# s–d transfer energy and spurious noninteger configurations

**Setting and conventions.** The transfer is $4s^{2-x}3d^{n+x}$ with $0\le x\le1$ and $n=7$ for cobalt. The valence space has one $s$ and five $d$ orbitals per spin. All six majority-spin orbitals stay filled, so the transferred electron has minority spin. It leaves the minority $s$ orbital, with occupation $f_s=1-x$, and enters one chosen minority $d$ orbital, with occupation $f_d=x$. The other occupations stay at 0 or 1. The spin projection is $3/2$ (in units of $\hbar$) at both ends: six majority electrons face three minority electrons.

$E(x)$ is the total energy measured from the $x=0$ configuration, so $E(0)=0$. The transfer energy is $\Delta=E(1)-E(0)$, positive when $4s^23d^7$ lies lower. Primes denote derivatives with respect to $x$, and $\varepsilon_s,\varepsilon_d$ are the minority-spin eigenvalues.

## 1. On "$dE/dx=\varepsilon_d-\varepsilon_s$": where does orbital relaxation go?

Take a spin-density functional with differentiable Hartree-exchange-correlation energy,

$$E=\sum_i f_i\langle\varphi_i|\hat t+v|\varphi_i\rangle+E_{\rm Hxc}[n_\uparrow,n_\downarrow],\qquad n_\sigma=\sum_{i\in\sigma}f_i|\varphi_i|^2 .$$

Here $\hat t$ is the one-electron kinetic energy and $v$ the external potential. A constant that sets $E(0)=0$ drops out of every derivative. At each $x$ the energy is stationary with respect to the orthonormal orbitals, and the stationary branch is assumed differentiable in $x$. Define

$$\hat h_\sigma=\hat t+v+\frac{\delta E_{\rm Hxc}}{\delta n_\sigma}.$$

First, the orbitals are eigenfunctions of $\hat h_\sigma$. Rotate two orbitals of equal spin by $\delta\varphi_i=\theta\varphi_j$, $\delta\varphi_j=-\theta^*\varphi_i$. The energy changes by

$$\delta E=(f_i-f_j)\left(\theta\langle\varphi_i|\hat h_\sigma|\varphi_j\rangle+\text{c.c.}\right).$$

Since $\theta$ is arbitrary, the off-diagonal element vanishes whenever $f_i\ne f_j$. Orbitals whose occupations stay equal along the path can be rotated among themselves without changing the density, so $\hat h_\sigma$ can be diagonalised within their block. The moving pair has $f_s=f_d$ at $x=1/2$; there, continuity of the branch carries $\langle\varphi_s|\hat h|\varphi_d\rangle=0$ across the point. The same continuity argument covers a moving orbital and a fixed one at $x=0$ or $x=1$.

Now differentiate with respect to $x$:

$$\frac{dE}{dx}=\sum_i\frac{df_i}{dx}\langle\varphi_i|\hat h_\sigma|\varphi_i\rangle+\sum_i f_i\left(\langle\partial_x\varphi_i|\hat h_\sigma|\varphi_i\rangle+\text{c.c.}\right).$$

The eigenvalue equation turns the second sum into $\sum_i f_i\varepsilon_i\,\partial_x\langle\varphi_i|\varphi_i\rangle$, which is zero because the norms are fixed. In the first sum, $df_d/dx=1$ and $df_s/dx=-1$. Hence

$$\boxed{E'(x)=\varepsilon_d(x)-\varepsilon_s(x)}$$

This is Janak's theorem for the transfer. Relaxation does not contribute a separate term to the slope, but it enters through the dependence of the eigenvalues on $x$. Both eigenvalues belong to the minority channel, because that is where the occupations change.

## 2. On "take the eigenvalues at half transfer": what is the correction?

Integrating the slope gives

$$\Delta=\int_0^1(\varepsilon_d-\varepsilon_s)\,dx .$$

Put $x=\tfrac12+u$ and assume that $E$ has five continuous derivatives. Taylor's theorem gives

$$E'(\tfrac12+u)=E'_m+E''_mu+\tfrac12E'''_mu^2+\tfrac16E''''_mu^3+\tfrac1{24}E^{(5)}(\xi)\,u^4 ,$$

where the subscript $m$ means $x=\tfrac12$ and $\xi$ lies between $\tfrac12$ and $x$. Over $-\tfrac12\le u\le\tfrac12$ the odd powers integrate to zero, while $\int u^2du=\tfrac1{12}$ and $\int u^4du=\tfrac1{80}$. Therefore

$$\boxed{\Delta=(\varepsilon_d-\varepsilon_s)_{x=1/2}+\frac{E'''(1/2)}{24}+R},\qquad |R|\le\frac{\max|E^{(5)}|}{24\cdot80}.$$

The curvature $E''_m$ cancels by symmetry. For a polynomial $E$ of degree four or less, $R=0$.

The cancellation has a consequence for diagnosis. A functional can have a large curvature and still give the transfer energy from its midpoint eigenvalues. Agreement between that eigenvalue difference and $\Delta$ therefore does not test whether $E(x)$ is straight.

## 3. On "a functional with curvature $k$": what does $k$ contain?

Let the orbital-relaxed energy be a twice differentiable function $E(f_s,f_d)$. Along the transfer the occupations move in the direction $(-1,1)$, so the chain rule gives

$$E''=\frac{\partial^2E}{\partial f_d^2}-2\frac{\partial^2E}{\partial f_s\partial f_d}+\frac{\partial^2E}{\partial f_s^2}.$$

The curvature is thus the $d$ self-term plus the $s$ self-term minus twice the cross term. A large $d$ self-term can be partly offset by the cross term.

If $E''=k$ is constant, integrating twice with $E(0)=0$ and $E(1)=\Delta$ gives

$$E(x)=\Delta x-\frac k2x(1-x).$$

The second term vanishes at both integer configurations. Two functionals with the same $\Delta$ can therefore agree at the ends and differ everywhere between them.

## 4. On "an interior minimum": why does neither integer configuration survive?

The slope of the parabola is

$$E'(x)=\Delta-\frac k2+kx .$$

Its zero is

$$\boxed{x_*=\frac12-\frac\Delta k}$$

For $k>0$ this point is a minimum, since $E''=k$. It lies strictly between 0 and 1 when $|\Delta|<k/2$. For $k<0$ the same stationary point is a maximum, and the lowest energy on the interval is at an end.

Janak's theorem translates the condition into level ordering. At $x=0$ the minority $s$ orbital is filled and the chosen $d$ orbital is empty, while

$$\varepsilon_d-\varepsilon_s=\Delta-\frac k2<0 .$$

The empty level lies below the filled one. At $x=1$ the roles are exchanged and

$$\varepsilon_d-\varepsilon_s=\Delta+\frac k2>0 ,$$

so again the empty level lies below the filled one. Each integer configuration lowers its energy by moving charge towards the other. The movement stops at $x_*$, where $\varepsilon_d=\varepsilon_s$ and fractional occupation of both levels is stationary.

To find the depth, write the energy as $E=-kx_*x+\tfrac k2x^2$. Then $E(x_*)=-\tfrac k2x_*^2$. For $\Delta\ge0$ this is the depth below the lower end. For $\Delta<0$ the lower end is $x=1$, and subtracting $\Delta$ gives $-\tfrac k2(1-x_*)^2$. Both cases are contained in

$$E(x_*)-\min(0,\Delta)=-\frac k2\left(\frac12-\frac{|\Delta|}k\right)^2 .$$

For degenerate configurations, $\Delta=0$, the minimum sits at half transfer and has depth $k/8$.

## 5. On "the exact energy is linear": linear in which sense?

**The reference energy at fixed mean occupation.** Let the valence-space Hamiltonian commute with the number of $d$ electrons, and fix the spin projection as above. With six majority electrons filling six orbitals, the three minority electrons can leave the $s$ orbital filled or empty. There are thus two possible $d$ counts, $n$ and $n+1$, with lowest energies $E_0$ and $E_1$. An ensemble with mean count $n+x$ has weights $1-x$ and $x$, so its lowest energy is

$$E_{\rm ref}(x)=(1-x)E_0+xE_1 .$$

Measured from $E_0$ this is $\Delta x$, where $\Delta=E_1-E_0$. The premise that the $d$ count is conserved is what makes the line straight.

**The density functional itself.** Fixing a density is a different constraint from fixing a $d$ count. Define the interacting functional by a search over ensembles $\Gamma$,

$$E_v[n]=\min_{\Gamma\to n}{\rm Tr}\,\Gamma\hat H ,$$

where $n$ stands for both spin densities. Let $n_0$ and $n_1$ be the densities of the two configurations, with $E_0$ the ground-state energy. The weighted mixture of their states is one candidate for the density $n_x=(1-x)n_0+xn_1$. Together with the variational principle this gives

$$E_0\le E_v[n_x]\le E_0+\Delta x .$$

For $\Delta=0$ the two bounds coincide and the energy is constant. For $\Delta>0$ the straight line is an upper bound.

**No descent below the ground state.** Define the corresponding $E_{\rm Hxc}$ as the interacting functional minus the external energy and minus $T_s[n]$, the lowest noninteracting kinetic energy with occupations between 0 and 1. For any orbitals and occupations on the path, $\sum_if_i\langle\varphi_i|\hat t|\varphi_i\rangle\ge T_s[n]$. The path energy is therefore at least $E_v[n]$, which is at least $E_0$.

Suppose a parabola with $|\Delta|<k/2$ has correct end energies, one of which is the ground-state energy. Its interior minimum then violates this bound. That is the sense in which the noninteger configuration is spurious. In the degenerate case the violation is $k/8$, an error for a mixture of degenerate states.

## 6. On "noninteger means wrong": what if the configurations mix?

Suppose the Hamiltonian does not conserve the $d$ count but couples the two configurations by a real element $\tau$:

$$H=\begin{pmatrix}0&\tau\\ \tau&\Delta\end{pmatrix}.$$

For a density matrix with diagonal $(1-x,x)$, positivity requires $|\rho_{01}|\le\sqrt{x(1-x)}$. The lowest energy at fixed $x$ is consequently

$$E_\tau(x)=\Delta x-2|\tau|\sqrt{x(1-x)} .$$

Put $y=1-2x$, so that $\sqrt{x(1-x)}=\tfrac12\sqrt{1-y^2}$. Setting the derivative to zero gives $\Delta=2|\tau|y/\sqrt{1-y^2}$, and hence

$$x_\tau=\frac12\left(1-\frac{\Delta}{\sqrt{\Delta^2+4\tau^2}}\right).$$

For $\tau\ne0$ this mean transfer is noninteger in the true ground state of the model. A fractional occupation alone is therefore no proof of failure. The failure in comment 5 is an energy below the ground-state energy of the same Hamiltonian. In the uncoupled problem, $\tau=0$, that energy is the lower of the two configuration energies.

## 7. On "the slope is linear in $x$": how does $E'''$ move the minimum?

The midpoint correction needs a third derivative, which the parabola lacks. Let $E'''=g$ be constant while the end energies remain 0 and $\Delta$:

$$E(x)=\Delta x-\frac k2x(1-x)+\frac g6x\left(x-\frac12\right)(x-1).$$

The added cubic vanishes at $x=0,\tfrac12,1$. In terms of $u=x-\tfrac12$ the slope is

$$E'=\Delta-\frac g{24}+ku+\frac g2u^2 .$$

Its three sampled values are

$$E'(0)=\Delta-\frac k2+\frac g{12},\qquad E'(\tfrac12)=\Delta-\frac g{24},\qquad E'(1)=\Delta+\frac k2+\frac g{12}.$$

These equations can be inverted to obtain the parameters from eigenvalue differences:

$$\Delta=\frac{E'(0)+4E'(\frac12)+E'(1)}6,\qquad k=E'(1)-E'(0),$$

$$g=4\left[E'(0)-2E'(\tfrac12)+E'(1)\right].$$

Let $|g|<2k$, so that $E''=k+gu$ is positive on the whole interval. The slope then increases, and an interior minimum exists when $E'(0)<0<E'(1)$. This is the condition

$$\left|\Delta+\frac g{12}\right|<\frac k2 .$$

Of the two roots of the quadratic slope, the minimum is the one with positive $E''$. In a form that remains regular at $g=0$,

$$\boxed{x_*=\frac12-\frac{2E'(\frac12)}{k+\sqrt{k^2-2gE'(\frac12)}}}$$

For $g=0$, $E'(\tfrac12)=\Delta$ and the root becomes $\tfrac12-\Delta/k$, as in comment 4.

## 8. On "add a $U$ term": how much restores an integer configuration?

Add the penalty $\tfrac U2x(1-x)$ with $U\ge0$. It vanishes at both ends, leaves $\Delta$ unchanged and replaces $k$ by $k-U$. For the parabola, $U=k$ gives the straight line. An integer minimum returns earlier, at

$$U_c=k-2|\Delta| ,$$

where the interior minimum reaches the lower end. Removing the fractional configuration is thus a weaker requirement than removing the curvature when $\Delta\ne0$.

For the cubic, the penalty adds $U/2$ to $E'(0)$. If the minimum leaves through $x=0$, the threshold is $U_c=-2E'(0)$, provided that the slope still increases across the interval.

## 9. Numerical illustration: $4s^23d^7\to4s^13d^8$

Consider a model functional for the cobalt transfer with constant $E'''$ and no configuration coupling. The assumed minority-spin eigenvalue differences $\varepsilon_d-\varepsilon_s$ are −0.55 eV at $x=0$, 0.375 eV at $x=\tfrac12$ and 1.45 eV at $x=1$. The results below belong to this model.

The inversion in comment 7 gives

- transfer energy $\Delta$ = 0.400 eV;
- curvature $k$ = 2 eV;
- third derivative $g$ = 0.600 eV.

The midpoint correction $g/24$ is 0.0250 eV. Added to the midpoint difference, it reproduces $\Delta$.

The slope is negative at $x=0$ and positive at $x=1$, and it increases throughout the interval. The minimum is at $x_*$ = 0.307, with a 4s occupation of 1.69 and a 3d occupation of 7.31. The parabola with the same $\Delta$ and $k$ would place it at $x$ = 0.300.

The model energy at the minimum is −0.0858 eV relative to $4s^23d^7$. At the same mean occupation the straight-line reference is 0.123 eV. Since $\Delta>0$, $4s^23d^7$ is the lower integer configuration, and the model functional places a fractional configuration below it.

A penalty of strength $U_c$ = 1.10 eV brings the slope at $x=0$ to zero. The remaining slope still increases with $x$, so the minimum returns to $4s^23d^7$.

Adding the penalty $\tfrac{U_c}2x(1-x)$ moves the minimum from $x_*$ to $x=0$, as the plot of the model energy with and without it shows for $\Delta$ = 0.400 eV, $k$ = 2 eV and $g$ = 0.600 eV. All curves share the same end energies, and the penalised curve still sags below the straight-line reference: the integer minimum is back although the curvature has not been removed.

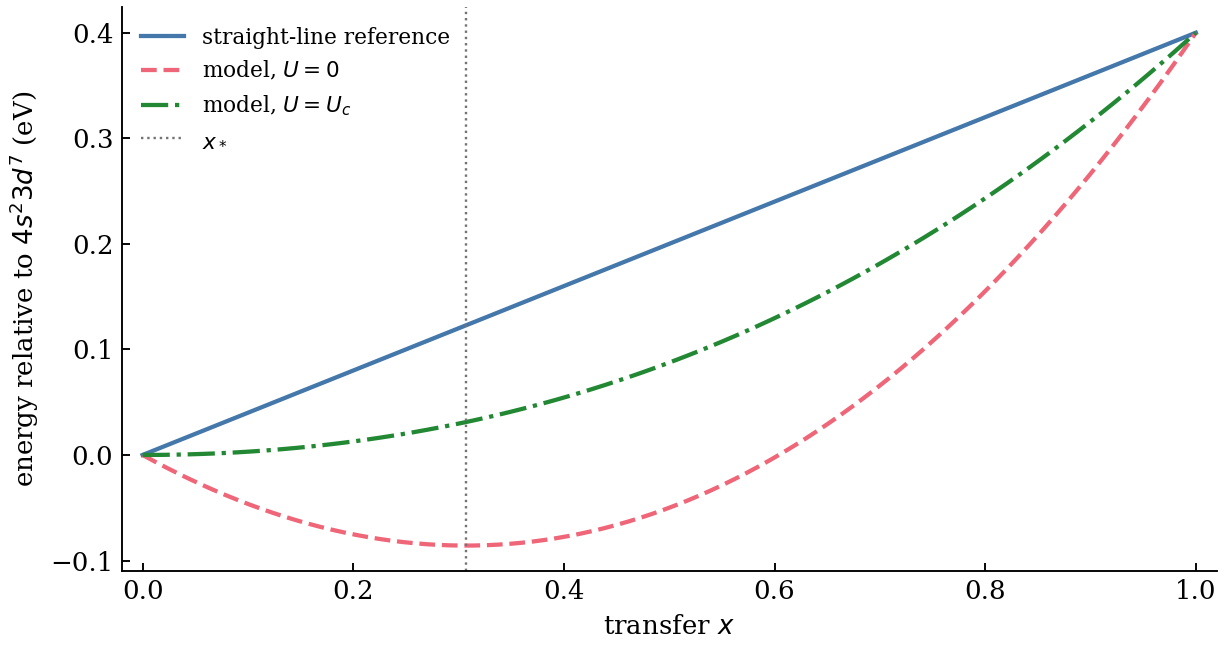

